\section*{Pressure in a leaky source box}

\textbf{Lecturer.} B$_2$O$_3$ powder lies in a lidded quartz box together with silicon wafers. The core of the box holds vapour at one uniform partial pressure $p$, and $p$ is the model's single unknown. Three paths lead out of the core: to the powder, to the wafers, and through the slit under the lid.

\textbf{Student.} What do you fix at the far ends of the paths?

\textbf{Lecturer.} The saturation pressure $p_{\mathrm{sat}}$ at the powder surface, and zero at the wafers, which absorb every vapour molecule that arrives. The exterior is dopant-free, so the pressure is zero there too. The quartz walls neither absorb nor release vapour. The temperature $T$ is uniform, and the state is steady. The vapour is dilute and ideal, and it diffuses along each path through still carrier gas with one diffusion coefficient $D$.

\textbf{Student.} The pressure varies inside the slit. Doesn't that add unknowns?

\textbf{Lecturer.} Treat path $i$ as one-dimensional, with area $A_i$ and length $L_i$. In the steady state the molecular current $J_i$ is the same at every position $x$ along it:
\begin{equation}
J_i=-\frac{D A_i}{k_{\mathrm B}T}\,\frac{dp}{dx}.
\end{equation}
Integration from the end at $p_1$ to the end at $p_2$ gives
\begin{equation}
J_i=G_i\,(p_1-p_2),\qquad G_i=\frac{D}{k_{\mathrm B}T}\,s_i,\qquad s_i=\frac{A_i}{L_i}.
\label{eq:cond}
\end{equation}
Each path therefore enters through one conductance, and the interior pressures drop out. For a slit of perimeter $P$, gap $g$ and lip width $b$, the area is $Pg$ and the length is $b$, so $s_l=Pg/b$.

\textbf{Student.} Then the balance has three terms.

\textbf{Lecturer.} Yes. With subscripts $s$, $w$ and $l$ for source, wafers and leak, supply equals loss:
\begin{equation}
G_s(p_{\mathrm{sat}}-p)=G_w\,p+G_l\,p .
\label{eq:balance}
\end{equation}
Collecting the terms in $p$ gives
\begin{equation}
p=p_{\mathrm{sat}}\,\frac{G_s}{G_s+G_w+G_l}
 =p_{\mathrm{sat}}\,\frac{s_s}{s_s+s_w+s_l}.
\label{eq:p}
\end{equation}
The common factor $D/(k_{\mathrm B}T)$ has cancelled. At fixed $p_{\mathrm{sat}}$, the geometry alone sets the pressure.

\textbf{Student.} How do you measure sensitivity to the lid?

\textbf{Lecturer.} By the relative fall of $p$ per relative rise of $G_l$:
\begin{equation}
S=-\frac{\partial\ln p}{\partial\ln G_l}=\frac{G_l}{G_s+G_w+G_l}.
\label{eq:S}
\end{equation}
The wafer uptake is $G_w p$. At fixed $G_w$ its relative change equals that of $p$, which is why a relative measure fits. In this model $G_l$ is proportional to $g$, while $G_s$ and $G_w$ do not depend on $g$, so $S$ is also the relative sensitivity to the gap.

\textbf{Student.} I'd like numbers.

\textbf{Lecturer.} Take a powder area of 50 cm$^2$ and a wafer area of 60 cm$^2$. The path lengths are assumed to be 1 cm to the powder and 2 cm to the wafers. The lid has a perimeter of 60 cm, a lip width of 1 cm and a gap of 0.5 mm. The saturation pressure is assumed to be 1 Pa. Case A is this box. Case B reduces the powder area to 1 cm$^2$, and case C widens the gap of case A to 5 mm.

\begin{center}
\begin{tabular}{lccccc}
Case & $s_s$ (cm) & $s_w$ (cm) & $s_l$ (cm) & $p$ (Pa) & $S$\\
\hline
A & 50 & 30 & 3 & 0.602 & 0.0361\\
B & 1 & 30 & 3 & 0.0294 & 0.0882\\
C & 50 & 30 & 30 & 0.455 & 0.273
\end{tabular}
\end{center}

These are results for the model box, since they rest on assumed parameters.

\textbf{Student.} In case A the leak takes a fraction $G_l/(G_w+G_l)$ of everything the powder gives off. That is 0.0909. Why doesn't sealing the lid raise the pressure by that fraction?

\textbf{Lecturer.} Because the powder responds. Sealing the lid raises $p$, and the supply $G_s(p_{\mathrm{sat}}-p)$ then falls. Let $p_0$ be the pressure at $G_l=0$. From (\ref{eq:p}),
\begin{equation}
\frac{p_0-p}{p_0}=\frac{G_l}{G_s+G_w+G_l}=S .
\end{equation}
Relative to the sealed box, the leak in case A costs a fraction 0.0361 of the pressure. This is smaller than the leaked fraction of the supply, because $G_s$ appears in the denominator as well.

\textbf{Student.} So the powder protects the pressure. Shouldn't the condition then be $G_l\ll G_s$?

\textbf{Lecturer.} Case B answers that. There $G_l$ is larger than $G_s$, yet $S$ is 0.0882. The wafers supply most of the total conductance, so a change of the leak alters that total by a small fraction. What counts is the sum $G_s+G_w$.

\textbf{Student.} But in case B the pressure is far below saturation.

\textbf{Lecturer.} It is, and that is a separate question. Even with a sealed lid,
\begin{equation}
\frac{p_0}{p_{\mathrm{sat}}}=\frac{G_s}{G_s+G_w}.
\end{equation}
Being close to saturation requires $G_w+G_l\ll G_s$. Being insensitive to the lid requires $G_l\ll G_s+G_w$. The first condition implies the second, but case B shows that the second does not imply the first.

\textbf{Student.} Here is another objection. The curve of $p$ against $g$ flattens at wide gaps. Isn't a very leaky box insensitive too?

\textbf{Lecturer.} The absolute slope does become smaller. Since $G_l$ is proportional to $g$,
\begin{equation}
\left|\frac{dp}{dg}\right|=\frac{pS}{g},
\end{equation}
which is 0.0435 Pa/mm in case A and 0.0248 Pa/mm in case C. But $S$ has risen from 0.0361 to 0.273. In the limit $G_l\to\infty$, the pressure falls as $1/G_l$ and $S\to1$. The curve flattens because little pressure is left, while the relative response grows.

As the gap widens, the pressure curve falls less and less steeply, while $S$ keeps rising. The figure shows $p/p_{\mathrm{sat}}$ and $S$ against $g$ for the powder area of 50 cm$^2$ and the wafer area of 60 cm$^2$, with the path lengths, lid perimeter and lip width also held fixed at their values in case A. The vertical lines mark the gaps of cases A and C, 0.5 mm and 5 mm.

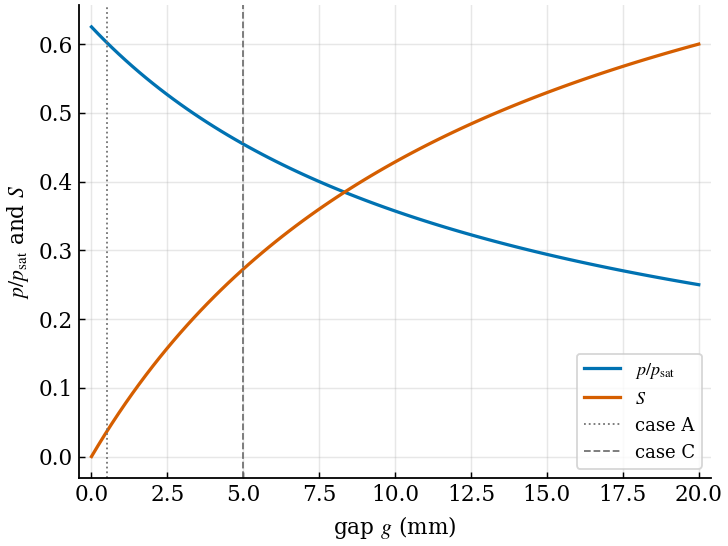

\textbf{Student.} $S$ is a derivative. What if I double the gap?

\textbf{Lecturer.} Multiply $G_l$ by any factor $\lambda>0$. Equation (\ref{eq:p}) gives
\begin{equation}
\frac{p(\lambda G_l)}{p(G_l)}=\frac{1}{1+(\lambda-1)S},
\label{eq:finite}
\end{equation}
with $S$ taken at the original gap. Doubling the gap in case A multiplies the pressure by 0.9651. In case C the factor is 0.7857.

\textbf{Student.} How much of this survives without your diffusion paths?

\textbf{Lecturer.} Compare the two levels. The general statement takes any positive, pressure-independent conductances in (\ref{eq:balance}), and the first form of (\ref{eq:p}) follows from that balance alone. The model supplies particular conductances through (\ref{eq:cond}), which turn the first form into the second. Its pressure therefore agrees exactly with the general formula.

The gap law needs more information in the general case. If $G_l\propto g^n$ with fixed $n>0$, and $G_s$ and $G_w$ are independent of $g$, then
\begin{equation}
-\frac{d\ln p}{d\ln g}=nS .
\end{equation}
The diffusive slit has $n=1$.

\textbf{Student.} And ``much less than'' can be made precise?

\textbf{Lecturer.} Choose a tolerance $\varepsilon$ with $0<\varepsilon<1$. Rearranging (\ref{eq:S}) gives
\begin{equation}
S\le\varepsilon
\quad\Longleftrightarrow\quad
G_l\le\frac{\varepsilon}{1-\varepsilon}\,(G_s+G_w).
\end{equation}
A small $\varepsilon$ thus demands $G_l\ll G_s+G_w$, and that condition is also sufficient. For the model slit it becomes a limit on the gap:
\begin{equation}
g\le\frac{\varepsilon}{1-\varepsilon}\,\frac{b}{P}\,(s_s+s_w).
\end{equation}
With the powder and wafers of case A and $\varepsilon=$ 0.05, the largest allowed gap is 0.702 mm.